## Conventions and premises

A single particle of mass $m$ moves in a bounded, connected domain $\Omega\subset\mathbb R^d$ with smooth boundary. Its Hamiltonian is

$$H=-t\nabla^2+V(\mathbf r),\qquad t=\frac{\hbar^2}{2m},\qquad 0\le V\le V_{\max}<\infty ,$$

and wavefunctions vanish on $\partial\Omega$. For real functions define the energy form

$$a(f,g)=\int_\Omega\left(t\,\nabla f\cdot\nabla g+V f g\right)d^dr .$$

If $g$ vanishes on $\partial\Omega$, integration by parts gives $a(f,g)=\int (Hf)\,g\,d^dr$. If $f$ vanishes on $\partial\Omega$ and $a(f,f)=0$, then $\nabla f=0$, so $f$ is constant and therefore zero. All eigenvalues $E$ are thus positive.

The **landscape** $u$ is the solution of

$$Hu=1\ \text{ in }\Omega,\qquad u=0\ \text{ on }\partial\Omega .$$

It exists and is unique by the Lax–Milgram theorem. Since the right-hand side is the pure number 1, $u$ is an inverse energy.

## (a) A comparison lemma

**Claim.** If $Hw\ge 0$ in $\Omega$ and $w\ge0$ on $\partial\Omega$, then $w\ge0$ in $\Omega$.

**Proof.** Let $w_-=\max(-w,0)$. It is non-negative and vanishes on $\partial\Omega$. Where $w<0$ we have $w_-=-w$, and elsewhere $w_-=0$, so

$$\nabla w\cdot\nabla w_-=-|\nabla w_-|^2,\qquad w\,w_-=-w_-^2 .$$

Therefore

$$0\le\int_\Omega (Hw)\,w_-\,d^dr=a(w,w_-)=-a(w_-,w_-)\le0 .$$

Hence $a(w_-,w_-)=0$, so $w_-=0$. $\square$

With $w=u$ the lemma gives $u\ge0$. The strong maximum principle, for connected $\Omega$ and bounded $V$, sharpens this to $u>0$ inside $\Omega$, because $u=0$ throughout would contradict $Hu=1$. The function

$$W(\mathbf r)=\frac1{u(\mathbf r)}$$

is therefore finite and positive at every interior point.

## (b) The bound on eigenstates

Let $H\psi=E\psi$ with $\psi$ real and $\max|\psi|=1$. Put $w_\pm=Eu\pm\psi$. Both functions vanish on $\partial\Omega$, and

$$Hw_\pm=E\pm E\psi=E(1\pm\psi)\ge0 .$$

The lemma gives $w_\pm\ge0$, which is

$$\boxed{|\psi(\mathbf r)|\le E\,u(\mathbf r)=\frac{E}{W(\mathbf r)}}$$

For a complex eigenstate, fix a point $\mathbf r_0$ and choose the phase $\theta$ that makes $e^{-i\theta}\psi(\mathbf r_0)$ real and non-negative. The real part of $e^{-i\theta}\psi$ satisfies the same eigenvalue equation and has modulus at most 1. The argument above applies to it and gives the bound at $\mathbf r_0$.

Two consequences follow.

- At a point where $|\psi|=1$ the bound reads $1\le Eu$. Hence $E\ge 1/\max u=\min W$ for every eigenvalue.
- Where $W>E$, the amplitude is at most $E/W<1$. The points where $|\psi|=1$ therefore lie in the region $W\le E$.

## (c) The effective potential

Write $\psi=u\varphi$. The product rule gives

$$\nabla^2(u\varphi)=\varphi\nabla^2u+2\nabla u\cdot\nabla\varphi+u\nabla^2\varphi
=\varphi\nabla^2u+\frac1u\nabla\cdot\left(u^2\nabla\varphi\right).$$

Consequently

$$H\psi=\varphi\,(Hu)-\frac tu\nabla\cdot(u^2\nabla\varphi)=\varphi-\frac tu\nabla\cdot(u^2\nabla\varphi).$$

Setting this equal to $Eu\varphi$ and dividing by $u$ yields

$$\boxed{-\frac{t}{u^2}\nabla\cdot\left(u^2\nabla\varphi\right)+W\varphi=E\varphi}$$

The potential $V$ has been replaced by $W$, and the kinetic term carries the weight $u^2$. Dividing $Hu=1$ by $u$ shows how the two potentials differ:

$$W=V-t\,\frac{\nabla^2u}{u}.$$

For the energy, take a smooth $\psi$ that vanishes near $\partial\Omega$. Multiply the expression for $H\psi$ by $\psi=u\varphi$ and integrate by parts:

$$a(\psi,\psi)=t\int_\Omega u^2\left|\nabla\frac{\psi}{u}\right|^2d^dr+\int_\Omega W\psi^2\,d^dr .$$

The first term is non-negative, so $a(\psi,\psi)\ge\int W\psi^2d^dr$. Approximating by such functions and using Fatou's lemma extends this inequality to every $\psi$ of finite energy that vanishes on $\partial\Omega$.

## (d) The energy of a local ground state

Consider one basin $D$ of $W$ as a separate problem, with $\psi=0$ on $\partial D$ and its own landscape $u$. The variational principle with $u$ as trial function gives

$$E_1\le\frac{a(u,u)}{\int_D u^2d^dr}=\frac{\int_D u\,d^dr}{\int_D u^2d^dr},$$

because $a(u,u)=\int(Hu)u\,d^dr=\int u\,d^dr$.

Now let the basin be flat, $V=0$, and let $D$ be the ellipsoid $\sum_i x_i^2/a_i^2<1$. Its landscape is a paraboloid:

$$u=u_0\left(1-\sum_{i=1}^d\frac{x_i^2}{a_i^2}\right),\qquad u_0=\frac{1}{2t\sum_i a_i^{-2}},$$

since $-t\nabla^2u=2tu_0\sum_ia_i^{-2}=1$. The scaling $x_i=a_iy_i$ turns $D$ into the unit ball. Its Jacobian and the angular factor cancel in the ratio. With $\rho=|\mathbf y|$ the radial integrals are

$$\int_0^1(1-\rho^2)\rho^{d-1}d\rho=\frac{2}{d(d+2)},\qquad
\int_0^1(1-\rho^2)^2\rho^{d-1}d\rho=\frac{8}{d(d+2)(d+4)} .$$

Their ratio is $(d+4)/4$, and $1/u_0=\min W$. Together with part (b),

$$\boxed{\min W\le E_1\le\left(1+\frac d4\right)\min W}$$

for the flat ellipsoidal basin. For a basin of another shape or with penetrable walls, replacing $u$ by such a paraboloid with the same maximum gives the **estimate**

$$E_1\approx\left(1+\frac d4\right)\min_D W ,$$

which is then no longer a proven upper bound.

## (e) The integrated density of states

Let $N(E)$ be the number of eigenvalues not exceeding $E$, for one spin orientation. Divide $\Omega$ into cubes of side $b$ and make two approximations: $u$ is constant within each cube, and the cubes are decoupled by hard walls. In a cube the energy form of part (c) becomes $\int(t|\nabla\psi|^2+W_c\psi^2)\,d^dr$, with levels

$$W_c+tk^2,\qquad k_i=\frac{\pi n_i}{b},\quad n_i=1,2,\dots$$

The allowed $\mathbf k$ fill the positive sector, a fraction $2^{-d}$ of the full ball, with one point per volume $(\pi/b)^d$. To leading order the number of levels up to $E$ is

$$\frac{\omega_d}{2^d}\left(\frac b\pi\right)^d\left(\frac{E-W_c}{t}\right)_+^{d/2},\qquad \omega_d=\frac{\pi^{d/2}}{\Gamma(1+d/2)},$$

where $(z)_+=\max(z,0)$ and $\omega_d$ is the volume of the unit ball. Summing over cubes gives Weyl's law with $W$ as potential:

$$\boxed{N_W(E)=\frac{\omega_d}{(2\pi)^d}\int_\Omega\left(\frac{E-W(\mathbf r)}{t}\right)_+^{d/2}d^dr}$$

This is an estimate of $N(E)$. It agrees with $N(E)$ in two limits.

- For $E<\min W$ the integrand vanishes, so $N_W=0$. By part (b), $N=0$ as well.
- For $E\to\infty$, Weyl's theorem gives $N(E)\sim\omega_d|\Omega|(E/t)^{d/2}/(2\pi)^d$. Dividing $N_W$ by this expression leaves $|\Omega|^{-1}\int(1-W/E)_+^{d/2}d^dr$, which tends to 1 by dominated convergence. Hence $N_W/N\to1$.

## (f) Illustration: a hole in an InGaN well

**Model.** The well is In$_x$Ga$_{1-x}$N with $x$ = 0.15 and width $L$ = 3 nm. The following are assumed parameters and properties of the model:

- one isotropic hole band of mass 2 electron masses, hard walls at the two well faces, and no electric field;
- an indium-rich disc of radius $R$ = 2 nm and indium fraction 0.30, extending through the whole well;
- a hole potential energy that falls linearly with indium fraction, by 0.8 eV per unit fraction.

Hole energies are counted as positive and measured from the band edge in the disc. In the plane, $V=0$ for $r<R$ and $V=V_1$ = 120 meV for $r>R$. The kinetic constant is $t$ = 19.0 meV nm². The motion separates into a growth-direction part ($d=1$) and an in-plane part ($d=2$).

**In-plane landscape.** Let $\rho=r/R$, $\kappa=R\sqrt{V_1/t}$ = 5.02 and $u=(R^2/t)\,g(\rho)$. The bounded solution of $Hu=1$ on the plane is

$$g=\begin{cases}\dfrac{1-\rho^2}{4}+c+\dfrac1{\kappa^2}, & \rho<1,\\ c\,\dfrac{K_0(\kappa\rho)}{K_0(\kappa)}+\dfrac1{\kappa^2}, & \rho>1,\end{cases}\qquad c=\frac{K_0(\kappa)}{2\kappa K_1(\kappa)} .$$

The value of $g$ is continuous at $\rho=1$, and $c$ makes the slope continuous there, equal to $-1/2$. Although the plane is unbounded, part (b) still holds for bound states: far away $Eu\pm\psi\to E/V_1>0$, so the negative part has bounded support and the proof of the lemma is unchanged.

The maximum of $g$ lies at $\rho=0$, hence

$$\min W=\frac{t}{R^2\left(\tfrac14+c+\kappa^{-2}\right)},$$

which is 12.5 meV. The rule of part (d) with $d=2$ gives $E_1\approx\tfrac32\min W$ = 18.8 meV.

**Direct solution.** For angular momentum $\pm l$ the radial functions are $J_l(s\rho)$ inside and $K_l(y\rho)$ outside, with $E=ts^2/R^2$ and $y=\sqrt{\kappa^2-s^2}$. Continuity of value and slope requires

$$\frac{sJ_{l-1}(s)}{J_l(s)}=-\frac{yK_{l-1}(y)}{K_l(y)},\qquad J_{-1}=-J_1,\quad K_{-1}=K_1 .$$

The lowest root, for $l=0$, is $s$ = 1.995, so $E_1$ = 19.0 meV. The landscape estimate differs from it by 1.0 %.

The disc radius $R$ is varied in the plot of the in-plane ratio $E_1/\min W$, with the barrier $V_1$ = 120 meV and the mass of 2 electron masses held fixed. The directly solved ratio falls as the disc grows and crosses the estimate 3/2, so the rule of part (d) gives too low an energy for small discs and too high an energy for large ones. Throughout the range the ratio stays above the lower bound 1 from part (b).

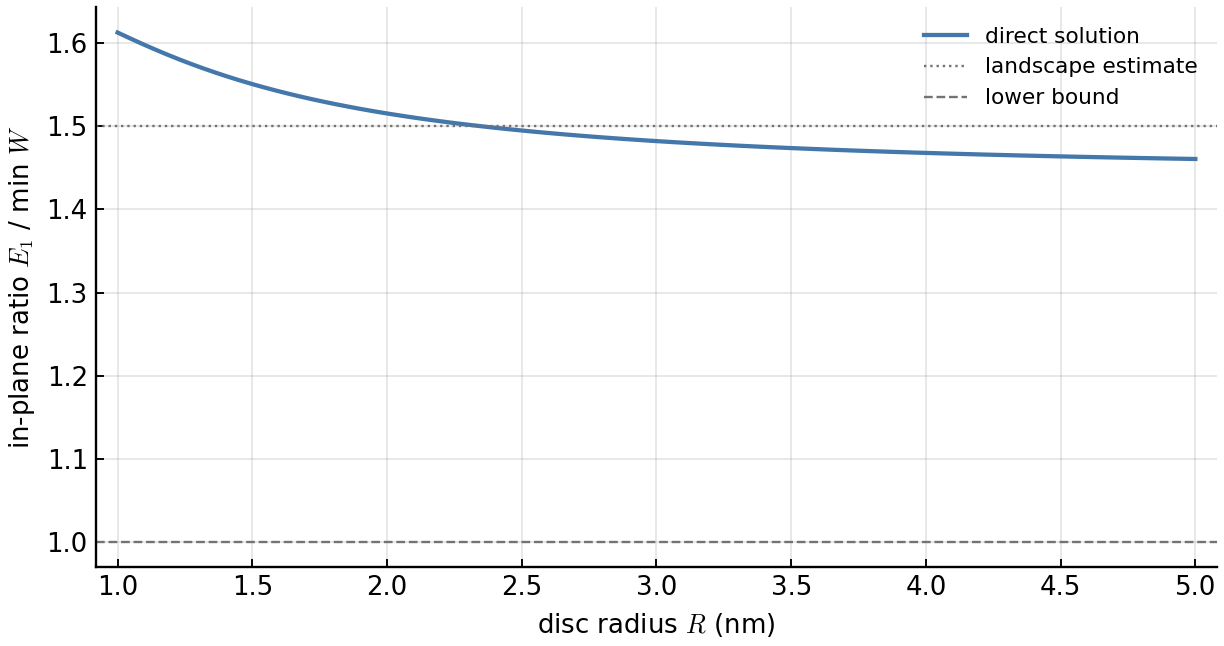

**Check of the bound.** The ground state normalised to 1 at the centre has $\psi(R)=J_0(s)$ = 0.227. The bound at the same place is $E_1u(R)=s^2(c+\kappa^{-2})$ = 0.520, which is larger, as required.

**Growth direction.** Part (d) with $d=1$ and semi-axis $L/2$ gives $\min W=8t/L^2$ and the estimate $10t/L^2$. The hard-wall ground level is $\pi^2t/L^2$. Adding the two directions:

| Energy | Landscape estimate (meV) | Direct solution (meV) |
|---|---|---|
| In-plane | 18.8 | 19.0 |
| Growth direction | 21.2 | 20.9 |
| Total | 39.9 | 39.9 |

**Counting states.** Take the lowest growth-direction level and count in-plane states up to $E_c$ = 65 meV. With $d=2$, part (e) becomes

$$N_W(E_c)=\frac12\int_0^\infty\left(s_c^2-\frac1{g(\rho)}\right)_+\rho\,d\rho,\qquad s_c=R\sqrt{E_c/t},$$

which evaluates to 2.64.

For the direct count, the right-hand side of the matching condition is negative, so $J_{l-1}$ and $J_l$ must have opposite signs. Let $j_{l,1}$ be the first positive zero of $J_l$. Below $j_{1,1}$ = 3.832 this permits the interval $0<s<j_{0,1}$ for $l=0$ and the interval $j_{0,1}<s<j_{1,1}$ for $l=1$. For $l\ge2$ the first permitted interval starts at $j_{l-1,1}\ge j_{1,1}$.

Each interval holds at most one root, because the logarithmic derivative at $R$ falls with energy for the inner solution and rises for the outer one. Here $s_c$ = 3.694 lies below $j_{1,1}$, and the $l=1$ root $s$ = 3.155 lies below $s_c$. The states are therefore one with $l=0$ and two with angular momentum $\pm1$, so $N(E_c)=3$, against the landscape value 2.64.

At $E=\min W$ no state exists and $N_W=0$. Weyl's formula with the original $V$ gives $ER^2/(4t)$ = 0.657 there. In this model the effective potential removes that spurious count up to $\min W$.